\section*{False dilution of a leak plume by first-order upwind grids}

A first-order upwind scheme spreads a plume sideways when the flow crosses a rectangular grid at an angle. For speed $U$, angle $a$ between the flow and the $x$ axis, and cell sizes $\Delta x$ and $\Delta y$, the added cross-stream diffusivity is
\begin{equation}
D_n=\frac{U}{2}\,\sin a\cos a\,\bigl(\Delta x\sin a+\Delta y\cos a\bigr).
\label{eq:result}
\end{equation}
This page derives Eq.~(\ref{eq:result}), finds what it does to the peak concentration, and applies it to a silane leak in a valve manifold box.

\subsection*{Premises and conventions}

\begin{itemize}
\item The flow is steady and uniform, with components $u=U\cos a$ and $v=U\sin a$, where $0<a<\pi/2$. For other quadrants, reflect the axes; $\sin a$ and $\cos a$ are then replaced by their magnitudes.
\item The tracer is passive: it neither reacts nor changes the flow. Its mole fraction is $c(x,y)$, uniform over the depth of the box.
\item The physical diffusivity $D>0$ is constant and isotropic. It contains all the mixing that the model supplies, molecular and turbulent.
\item The leak is a line source at the origin. Its strength $q$ is the leak's volume flow per unit depth, at the temperature and pressure of the box. The walls are left out, so the plane is unbounded.
\item The grid is uniform. Convection is discretised by first-order upwinding and diffusion by central differences.
\end{itemize}

Away from the source, the equation to be solved is
\begin{equation}
u\,c_x+v\,c_y=D\,(c_{xx}+c_{yy}),
\label{eq:ade}
\end{equation}
where subscripts $x$ and $y$ denote derivatives.

\subsection*{Step 1: the equation that the grid solves}

Since $u$ and $v$ are positive, the upwind neighbours lie to the left and below. The scheme replaces the left side of Eq.~(\ref{eq:ade}) by
\begin{equation}
u\,\frac{c_{i,j}-c_{i-1,j}}{\Delta x}+v\,\frac{c_{i,j}-c_{i,j-1}}{\Delta y}.
\label{eq:upwind}
\end{equation}
Taylor expansion about the node $(i,j)$ gives
\begin{equation}
\frac{c_{i,j}-c_{i-1,j}}{\Delta x}=c_x-\frac{\Delta x}{2}\,c_{xx}+\frac{\Delta x^2}{6}\,c_{xxx}-\dots,
\end{equation}
and likewise for $y$. The second-derivative terms, moved to the right side, act as diffusion:
\begin{equation}
u\,c_x+v\,c_y=(D+K_x)\,c_{xx}+(D+K_y)\,c_{yy}+\dots,\qquad
K_x=\frac{u\,\Delta x}{2},\quad K_y=\frac{v\,\Delta y}{2}.
\label{eq:modified}
\end{equation}
The dots stand for third and higher derivatives from upwinding, and for fourth and higher derivatives from the central differences.

\subsection*{Step 2: rotation to flow coordinates}

Let $s$ run along the flow and $n$ across it:
\begin{equation}
s=x\cos a+y\sin a,\qquad n=-x\sin a+y\cos a.
\end{equation}
The chain rule gives $\partial_x=\cos a\,\partial_s-\sin a\,\partial_n$ and $\partial_y=\sin a\,\partial_s+\cos a\,\partial_n$. The left side of Eq.~(\ref{eq:modified}) becomes $U c_s$, and the added diffusion becomes
\begin{align}
K_xc_{xx}+K_yc_{yy}={}&(K_x\cos^2a+K_y\sin^2a)\,c_{ss}
+2\sin a\cos a\,(K_y-K_x)\,c_{sn}\nonumber\\
&+(K_x\sin^2a+K_y\cos^2a)\,c_{nn}.
\label{eq:rotated}
\end{align}
The coefficient of $c_{nn}$ is the cross-stream diffusivity. Inserting $K_x$ and $K_y$,
\begin{equation}
D_n=\frac{U\cos a\,\Delta x}{2}\sin^2a+\frac{U\sin a\,\Delta y}{2}\cos^2a,
\end{equation}
which is Eq.~(\ref{eq:result}) once $\sin a\cos a$ is taken out.

\subsection*{Step 3: which terms shape a slender plume}

Let $h$ be the larger of $\Delta x$ and $\Delta y$, and let the plume have width $\sigma$ with
\begin{equation}
\sigma^2=\frac{2(D+D_n)\,s}{U}.
\label{eq:sigma}
\end{equation}
Assume $h\ll\sigma\ll s$. Inside the plume, a derivative along $s$ scales as $1/s$ and one along $n$ as $1/\sigma$. Compare each term with $Uc_s\sim Uc/s$:
\begin{itemize}
\item Physical diffusion along the stream has relative size $D/(Us)\le\sigma^2/(2s^2)$.
\item Added diffusion along the stream has relative size at most $h/(2s)$, because $K_x\cos^2a+K_y\sin^2a\le Uh/2$.
\item The mixed term has relative size at most $h/(2\sigma)$, because $|K_y-K_x|\le Uh/2$ and $2\sin a\cos a\le1$.
\item An upwind term with $k\ge3$ derivatives has relative size of order $h^{k-1}s/\sigma^k$. Equation~(\ref{eq:sigma}) gives $s/\sigma^2\le U/(2D_n)$, so this is at most of order $(h/\sigma)^{k-2}\,Uh/(2D_n)$. The factor $Uh/D_n$ depends on the angle and the cell shape, not on the cell size.
\item A central-difference term with $k\ge4$ derivatives has relative size of order $Dh^{k-2}s/(U\sigma^k)$, which is at most of order $(h/\sigma)^{k-2}$.
\end{itemize}
At fixed angle and cell shape, all these terms vanish as $h/\sigma$ and $\sigma/s$ go to zero. What remains is
\begin{equation}
U\,c_s=(D+D_n)\,c_{nn}.
\label{eq:slender}
\end{equation}

\subsection*{Step 4: a check without Taylor expansion}

Set $D=0$. Away from the source, setting expression~(\ref{eq:upwind}) to zero gives
\begin{equation}
c_{i,j}=p\,c_{i-1,j}+(1-p)\,c_{i,j-1},\qquad
p=\frac{u/\Delta x}{r},\quad r=\frac{u}{\Delta x}+\frac{v}{\Delta y}.
\end{equation}
Tracer from node $(0,0)$ therefore reaches the diagonal $i+j=N$ with binomial weights $\binom{N}{i}p^i(1-p)^{N-i}$. Since $p\,\Delta x=u/r$ and $(1-p)\,\Delta y=v/r$, the weighted means on this diagonal are $\langle n\rangle=0$ and $\langle s\rangle=NU/r$. Raising $i$ by one along the diagonal changes $n$ by $-(\Delta x\sin a+\Delta y\cos a)$, so the binomial variance gives
\begin{equation}
\langle n^2\rangle=N\,p(1-p)\,(\Delta x\sin a+\Delta y\cos a)^2.
\end{equation}
With $p(1-p)=U^2\sin a\cos a/(\Delta x\,\Delta y\,r^2)$ and $r=U(\Delta x\sin a+\Delta y\cos a)/(\Delta x\,\Delta y)$,
\begin{equation}
\frac{U\langle n^2\rangle}{2\langle s\rangle}
=\frac{U}{2}\sin a\cos a\,(\Delta x\sin a+\Delta y\cos a)=D_n.
\end{equation}
The spreading of the discrete solution thus has the coefficient found in Step 2.

\subsection*{Step 5: false dilution}

The solution of Eq.~(\ref{eq:slender}) that carries the flux $\int Uc\,dn=q$ through every cross-section is
\begin{equation}
c(s,n)=\frac{q}{\sqrt{4\pi(D+D_n)Us}}\,\exp\!\left(-\frac{Un^2}{4(D+D_n)s}\right).
\label{eq:plume}
\end{equation}
Setting $D_n=0$ gives the physical plume. On the axis, the ratio of computed to physical mole fraction is
\begin{equation}
\frac{c_{\rm grid}}{c_{\rm phys}}=\sqrt{\frac{D}{D+D_n}}.
\label{eq:ratio}
\end{equation}
The computed peak is too low for every $D_n>0$. Its relative deficit stays below $\varepsilon$ if
\begin{equation}
\frac{D_n}{D}<\frac{1}{(1-\varepsilon)^2}-1.
\label{eq:criterion}
\end{equation}
The flux is conserved, so tracer missing near the axis appears farther out. Equating the two plumes gives the crossover distance
\begin{equation}
n_*^2=\frac{2s}{U}\,\frac{D(D+D_n)}{D_n}\,\ln\frac{D+D_n}{D}.
\label{eq:cross}
\end{equation}
For $|n|<n_*$ the computed mole fraction is too low, and for $|n|>n_*$ it is too high.

\subsection*{Illustration: silane tracer in a valve manifold box}

Silane leaks at 0.2 cm$^3$/s, spread evenly over a depth of 0.2 m. The ventilation flow has $u=$ 0.24 m/s and $v=$ 0.18 m/s, hence $U=$ 0.300 m/s. The mesh is square with $\Delta x=\Delta y=$ 20 mm. The model takes an assumed physical diffusivity $D=$ 2 cm$^2$/s. A detector with its alarm set at 30 ppm (mole fraction) sits at node $(16,12)$. Because $v/u=12/16$, this node lies on the plume axis, at $s=$ 0.400 m.

Equation~(\ref{eq:result}) gives $D_n=$ 20.2 cm$^2$/s, which is 10.1 times $D$. By Eq.~(\ref{eq:ratio}), the computed peak is 0.300 of the physical one. The computed width $\sigma$ is 3.84 cells, so the slender-plume values need a check against full solutions.

\textit{Physical plume.} Writing $c=e^{Us/2D}f$ turns Eq.~(\ref{eq:ade}) into $\nabla^2f=(U/2D)^2f$ away from the source. The decaying line-source solution, taken on the axis, is
\begin{equation}
c_{\rm phys}=\frac{q}{2\pi D}\,e^{Us/2D}\,K_0\!\left(\frac{Us}{2D}\right),
\end{equation}
where $K_0$ is the modified Bessel function of the second kind.

\textit{Grid plume.} The steady discrete solution is the time integral of the puff released at node $(0,0)$ at $t=0$. The puff factorises into $P_i(t)\,Q_j(t)$. The $x$ factor obeys
\begin{equation}
\dot P_i=\alpha P_{i-1}+\beta P_{i+1}-(\alpha+\beta)P_i,\qquad
\alpha=\frac{u}{\Delta x}+\frac{D}{\Delta x^2},\quad \beta=\frac{D}{\Delta x^2}.
\end{equation}
With the modified Bessel functions $I_i$ and their rule $2I_i'=I_{i-1}+I_{i+1}$, the solution that starts from one at $i=0$ and zero elsewhere is
\begin{equation}
P_i(t)=e^{-(\alpha+\beta)t}\left(\frac{\alpha}{\beta}\right)^{i/2}I_i\!\left(2t\sqrt{\alpha\beta}\right).
\end{equation}
$Q_j$ follows with $v$ and $\Delta y$ in place of $u$ and $\Delta x$. A source $q/(\Delta x\,\Delta y)$ in one cell then gives
\begin{equation}
c_{i,j}=\frac{q}{\Delta x\,\Delta y}\int_0^\infty P_i(t)\,Q_j(t)\,dt.
\end{equation}
The integral is evaluated numerically up to $t=$ 10 s; the second half of this interval contributes a fraction below 1 × 10⁻⁶.

\begin{center}
\begin{tabular}{lcc}
\hline
Mole fraction at the detector & slender plume & full solution\\
\hline
physical plume & 57.6 ppm & 57.6 ppm\\
first-order upwind grid & 17.3 ppm & 17.1 ppm\\
\hline
\end{tabular}
\end{center}

The physical model plume trips the alarm, while the grid calculation predicts silence. The computed mole fraction is too low within $n_*=$ 37.5 mm of the axis and too high beyond, by Eq.~(\ref{eq:cross}).

The grid plume stays below the alarm level even on the axis, where the physical plume exceeds it, and the two profiles cross at $n_*$. The curves are the slender-plume profiles of Eq.~(\ref{eq:plume}) on one side of the axis, at the detector's distance $s=$ 0.400 m, with $u=$ 0.24 m/s, $v=$ 0.18 m/s, $D=$ 2 cm$^2$/s and square cells of 20 mm.

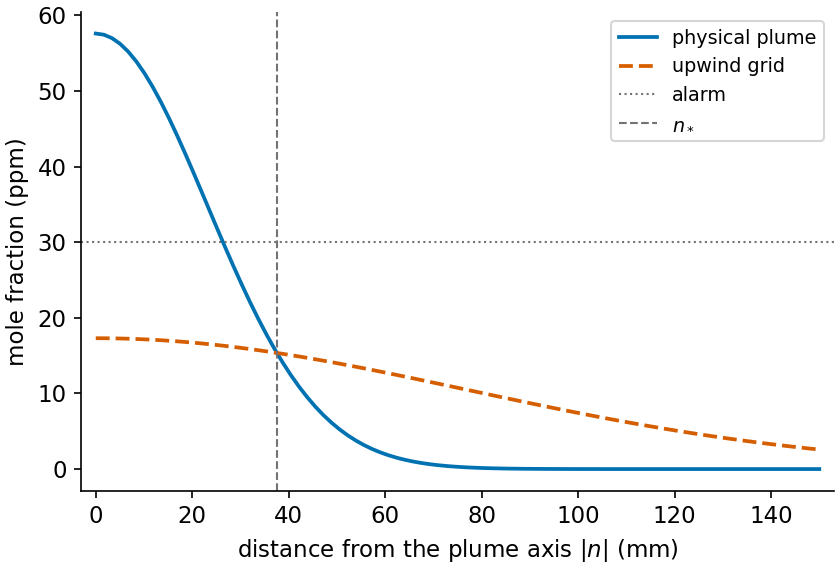

To keep the peak deficit below a fraction $\varepsilon=$ 0.1, Eqs.~(\ref{eq:result}) and (\ref{eq:criterion}) require, for square cells at this flow angle,
\begin{equation}
\Delta x<\frac{2D}{U\sin a\cos a\,(\sin a+\cos a)}\left[\frac{1}{(1-\varepsilon)^2}-1\right],
\end{equation}
which is 0.465 mm in this model.